Problem

A Yb³⁺ donor (D) transfers its excitation to an Er³⁺ acceptor (A) at distance R = 1.0 nm, in CaF₂ and in a tellurite glass. Model the ions as electric point dipoles with independent, isotropic orientations, and the hosts as transparent, nonmagnetic, isotropic, dispersion-free dielectrics of index n. A bare transition dipole μ couples to the macroscopic field, as source and as absorber, through fμ, where f is the local-field factor. Assume weak coupling (golden rule) and R ≪ λ/(2πn), with λ the vacuum wavelength. Use SI units.

For CaF₂ take n² = 2.045, the compiled high-frequency dielectric constant (Kaiser 1962). The remaining parameters are assumed, so the results are the model's: n = 2.0 for the glass; in CaF₂, a donor radiative lifetime τ = 2.0 ms and an acceptor cross section σ₀ = 2 × 10⁻²¹ cm². The donor photon spectrum and the cross section are flat in wavelength from λ₁ = 960 nm to λ₂ = 1000 nm and zero outside.

(a) Express the transfer rate k through in-medium spectra.

(b) For CaF₂, find k and the distance R₀ at which k = 1/τ.

(c) Keeping bare dipoles and line shapes fixed, find τ, σ₀ and k in the glass for f = (n² + 2)/3 (virtual cavity) and f = 3n²/(2n² + 1) (empty cavity).

Solution

(a) The screened dipole–dipole coupling is

V = f_D f_A κ μ_D μ_A/(4πε₀n²R³),

where κ = d·a − 3(d·e)(a·e), with unit vectors d, a along the dipoles and e along their separation. Averaging over a, then d, gives ⟨κ²⟩ = ⟨1 + 3(d·e)²⟩/3 = 2/3. With line shapes g(ω) of unit area in angular frequency, the golden rule gives

k = (2π/ħ²)⟨V²⟩ ∫ g_D g_A dω. (1)

A photon mode in volume Ω has squared field matrix element ħω/(2ε₀n²Ω). The orientation-averaged transition rate per mode is therefore πωf²μ²g/(3ħε₀n²Ω). Multiplying by the mode density Ωn³ω²/(π²c³) gives the emission spectrum; dividing instead by the one-photon flux c/(nΩ) gives the cross section:

F(ω)/τ = n f_D² μ_D² ω³ g_D/(3πε₀ħc³), (2)

σ(ω) = π f_A² μ_A² ω g_A/(3ε₀ħcn), (3)

where ∫F dω = 1. In their product n cancels:

f_D² f_A² μ_D² μ_A² g_D g_A = 9ε₀²ħ²c⁴Fσ/(τω⁴).

This is the combination that (1) contains, so

k = [9⟨κ²⟩c⁴/(8πn⁴τR⁶)] ∫ Fσ ω⁻⁴ dω.

Both local-field factors have been absorbed into the spectra, whatever their form, leaving the explicit factor n⁻⁴. With ω = 2πc/λ and F_λ|dλ| = F|dω|,

k = (R₀/R)⁶/τ, R₀⁶ = 3J/(64π⁵n⁴), J = ∫ F_λ σ λ⁴ dλ. (4)

(b) Here F_λ = 1/(λ₂ − λ₁) and σ₀ = 2.00 × 10⁻⁷ nm², so

J = σ₀(λ₂⁵ − λ₁⁵)/[5(λ₂ − λ₁)] = 1.85 × 10⁵ nm⁶.

With n⁴ = 4.18, equation (4) gives R₀⁶ = 6.76 nm⁶, hence

R₀ = 1.38 nm, k = 6.76/(2.0 ms) = 3380 s⁻¹.

(c) Define x = n(glass)/n(CaF₂) = 1.40 and y = f(glass)/f(CaF₂). By (2) and (3), 1/τ is multiplied by xy², σ₀ by y²/x, and F is unchanged. By (4), k is multiplied by y⁴/x⁴, in agreement with (1).

Virtual cavity: f rises from 1.35 to 2, so y = 1.48. In the glass τ = 0.650 ms, σ₀ = 3.15 × 10⁻²¹ cm² and k = 4280 s⁻¹.

Empty cavity: f rises from 1.21 to 1.33, so y = 1.11. In the glass τ = 1.17 ms, σ₀ = 1.75 × 10⁻²¹ cm² and k = 1320 s⁻¹.

At equal bare dipoles, transfer in the glass is thus faster than in CaF₂ with the virtual cavity (ratio 1.27) and slower with the empty cavity (ratio 0.391). At equal in-medium τ, F and σ, the ratio is x⁻⁴ = 0.261 for any f.

The plot below shows k against the host index n at R = 1.0 nm, with all three curves passing through the CaF₂ result at n = 1.43. At fixed bare dipoles and line shapes, k varies as (f/n)⁴: with the virtual cavity it has a shallow minimum near the index of CaF₂ and then rises, whereas with the empty cavity it falls throughout. At fixed in-medium τ, F and σ it falls more steeply still, as n⁻⁴.

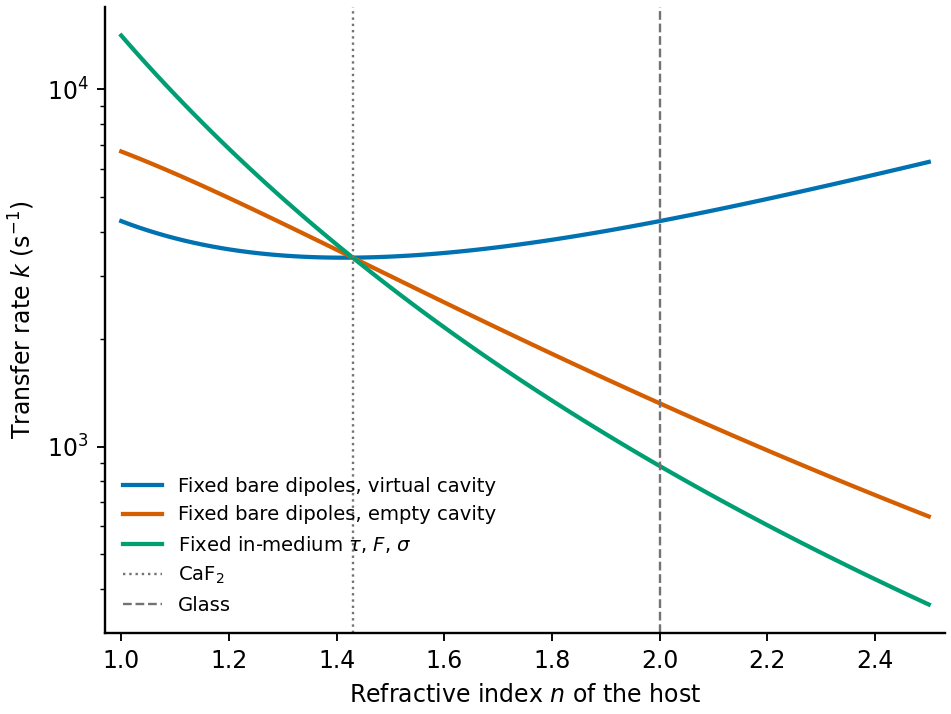

